Deleting a principal component: when it lowers the prediction error

Conventions for these notes. I have n wafers and p spectral channels. The n × p matrix X holds the channel readings with each column's mean removed. It is fixed and has rank p. The measured etch rates form the vector

y = μ1 + Xβ + ε,

where 1 is the vector of ones. The noise ε has mean zero, equal variances σ² > 0 and no correlation between wafers. I write ᵀ for the transpose and E for the average over ε.

The eigenvalues λ_i > 0 and orthonormal eigenvectors v_i belong to XᵀX, not to the sample covariance XᵀX/(n − 1). The coefficient of the true β along component i is α_i = v_iᵀβ. A set K of kept components is fixed before y is seen.

PROBLEM 1. I regress y on a constant and the scores Xv_i with i in K. What is the fitted vector, and what are the mean and covariance of its random coefficients?

Solution. I define u_i = Xv_i/√λ_i. Then

u_iᵀu_j = v_iᵀXᵀXv_j/√(λ_i λ_j) = δ_ij,

so the u_i are orthonormal. The columns of X sum to zero, hence 1ᵀu_i = 0 as well. All regressors are therefore mutually orthogonal, and least squares projects y on each of them separately:

ŷ_K = ȳ1 + Σ_{i in K} z_i u_i, with z_i = u_iᵀy,

where ȳ is the mean of the measured rates. Expanding β in the v_i gives Xβ = Σ_i √λ_i α_i u_i, so

z_i = √λ_i α_i + u_iᵀε.

The mean of z_i is √λ_i α_i. The covariance of z_i and z_j is σ²u_iᵀu_j = σ²δ_ij. Each kept component brings the same noise variance σ² into the fitted vector, whatever its eigenvalue.

PROBLEM 2. Let m = μ1 + Xβ be the noise-free rates on the same n wafers. Find the expected summed in-sample error J(K) = E‖ŷ_K − m‖².

Solution. I subtract m from the fit of Problem 1. With ε̄ the mean of the n noise values,

ŷ_K − m = ε̄1 + Σ_{i in K} (u_iᵀε)u_i − Σ_{i not in K} √λ_i α_i u_i.

The vectors on the right are orthogonal, so their squared lengths add without cross terms:

‖ŷ_K − m‖² = nε̄² + Σ_{i in K} (u_iᵀε)² + Σ_{i not in K} λ_i α_i².

Since E(nε̄²) = σ² and E(u_iᵀε)² = σ², I get

J(K) = σ²(1 + |K|) + Σ_{i not in K} λ_i α_i²,

where |K| is the number of kept components. Keeping a component costs variance σ²; leaving it out costs squared bias λ_i α_i².

If I score the fit against fresh measurements at the same spectra, with independent noise of variance σ², the expected error becomes J(K) + nσ². The added term is the same for every K, so comparisons between sets do not change.

PROBLEM 3. I delete component j from K and leave the others in place. When does J fall? Can the size of λ_j settle the question by itself?

Solution. In J(K) one variance term σ² disappears and one bias term λ_j α_j² appears:

ΔJ_j = J(K without j) − J(K) = λ_j α_j² − σ².

Deletion lowers the expected error exactly when

λ_j α_j² < σ².

At equality it changes nothing. The other members of K do not enter, so the changes from several deletions add.

The eigenvalue alone cannot decide. For any λ_j > 0, however small, the choice α_j = 2σ/√λ_j gives ΔJ_j = 3σ², and deletion hurts. For the same λ_j, the choice α_j = σ/(2√λ_j) gives ΔJ_j = −3σ²/4, and deletion helps.

Dividing the criterion by λ_j gives a second reading. The estimated coefficient z_j/√λ_j has variance σ²/λ_j, so I should delete the component when α_j² is smaller than the variance with which I would estimate α_j.

PROBLEM 4. In practice I have y and not α_j. How does deletion change the training residual sum of squares, and how can I estimate ΔJ_j if σ² is known?

Solution. Deleting j removes z_j u_j from the fit. The residual y − ŷ_K is orthogonal to u_j, so by Pythagoras the residual sum of squares rises by z_j². This rise is never negative, even when deletion lowers J. The training residual therefore cannot serve as the criterion.

Its average does carry the needed information. From the mean and variance in Problem 1,

E(z_j²) = λ_j α_j² + σ².

Subtracting 2σ² gives an unbiased estimate of the change:

D_j = z_j² − 2σ², with E(D_j) = λ_j α_j² − σ² = ΔJ_j.

The estimate can fall below −σ², although ΔJ_j itself cannot, because z_j² can be smaller than σ².

PROBLEM 5. I now predict the SiO2 etch rate from optical emission spectra in a model chamber. Eight wafers are etched, and three emission channels are read as percent deviations from their channel means. Rates are in nm/min. The wafers follow three sign patterns:

p = (+, +, +, +, −, −, −, −)
q = (+, −, +, −, +, −, +, −)
r = (+, +, −, −, +, +, −, −)

Each sign stands for 1 or −1. The channel readings are

x₁ = Ap + Cr, x₂ = Ap − Cr, x₃ = Bq,

with assumed amplitudes A = 4, B = 1.5 and C = 0.5 percent. The assumed true coefficients are β₁ = 3.05, β₂ = −2.95 and β₃ = 0.3 nm/min per percent. The assumed mean rate is μ = 300 nm/min, and the assumed noise standard deviation is σ = 2 nm/min.

(a) Which components should I delete?
(b) What does ranking by eigenvalue do instead?
(c) One made-up training run gives the rates 305.1, 300.7, 298.5, 298.8, 302.0, 304.8, 294.7 and 297.1 nm/min. What would I estimate from it, taking σ as known?

Solution. (a) The patterns are mutually orthogonal, each sums to zero and each has squared length 8. Hence XᵀX has the entries 8(A² + C²) on the diagonal for channels 1 and 2, 8(A² − C²) between them, and 8B² for channel 3. All other entries vanish. The eigenvectors and eigenvalues are

v₁ = (1, 1, 0)/√2, λ₁ = 16A² = 256 percent²
v₂ = (0, 0, 1), λ₂ = 8B² = 18 percent²
v₃ = (1, −1, 0)/√2, λ₃ = 16C² = 4 percent²

Component 1 is the common brightness of channels 1 and 2, component 2 is channel 3, and component 3 is the difference between channels 1 and 2. The true coefficients along them are

α₁ = (β₁ + β₂)/√2 = 0.0707 nm/min per percent
α₂ = β₃ = 0.300 nm/min per percent
α₃ = (β₁ − β₂)/√2 = 4.24 nm/min per percent

I compare each λ_j α_j² with σ² = 4 (nm/min)². In the same unit:

Component 1: λα² = 1.28, ΔJ = −2.72: delete.
Component 2: λα² = 1.62, ΔJ = −2.38: delete.
Component 3: λα² = 72, ΔJ = 68: keep.

The component with the largest eigenvalue should go, and the one with the smallest should stay. The common brightness varies strongly but carries too little etch-rate signal to repay its variance cost. The small difference signal carries enough.

Components 1 and 2 lie below the break-even line |α| = σ/√λ and component 3 lies above it, in this plot of |α_j| against λ_j with σ fixed at 2 nm/min. The line falls as λ grows, so a larger eigenvalue lowers the coefficient needed to justify keeping a component, but the two deleted components still fall short of it.

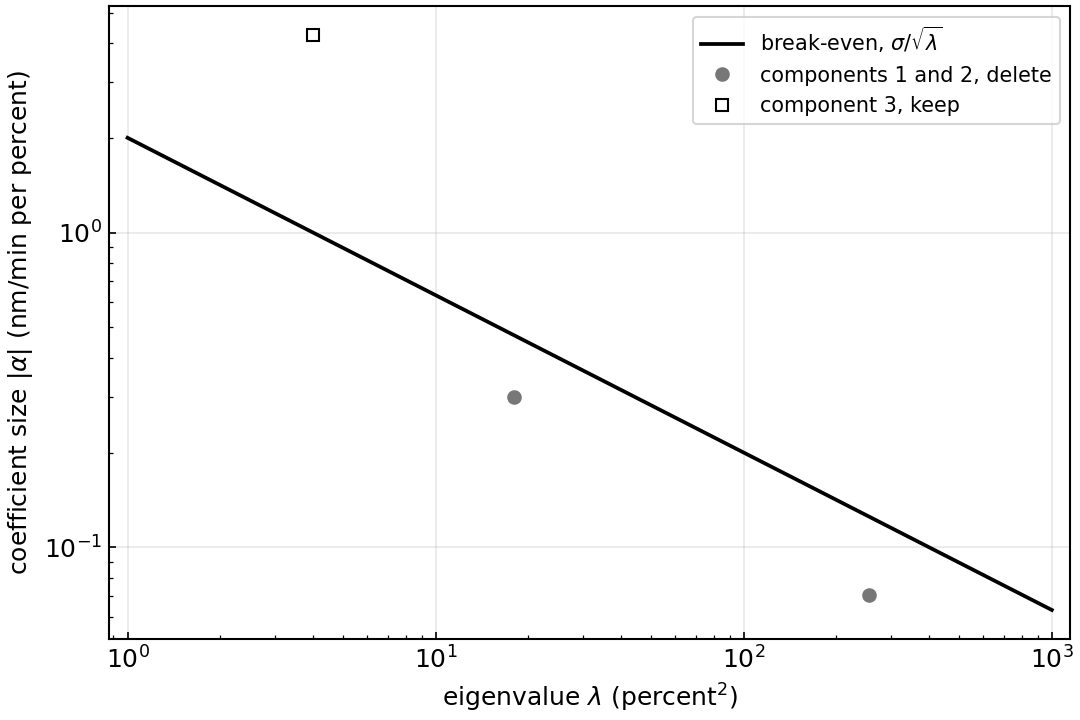

(b) Component 3 holds 1.44 percent of the summed squared channel deviations, so a ranking by eigenvalue drops it first. Problem 2 gives the expected summed errors:

All three components kept: J = 4σ² = 16 (nm/min)²
Components 1 and 2 kept: J = 3σ² + λ₃α₃² = 84 (nm/min)²
Component 3 kept alone: J = 2σ² + λ₁α₁² + λ₂α₂² = 10.9 (nm/min)²

In this model the eigenvalue ranking raises the error above that of the full regression, while the criterion λ_j α_j² < σ² lowers it.

(c) Here u₁ = p/√8, u₂ = q/√8 and u₃ = r/√8. Projecting the measured rates on them gives

z₁ = 1.59 nm/min, D₁ = −5.47 (nm/min)²
z₂ = −0.389 nm/min, D₂ = −7.85 (nm/min)²
z₃ = 8.31 nm/min, D₃ = 61.0 (nm/min)²

The signs agree with part (a): the run favours deleting components 1 and 2 and keeping component 3. Both negative estimates lie below −σ², the case noted in Problem 4, so I read them as support for deletion and not as the size of the gain. The values of J in part (b) hold for sets fixed in advance; a set chosen from the same y falls outside that premise.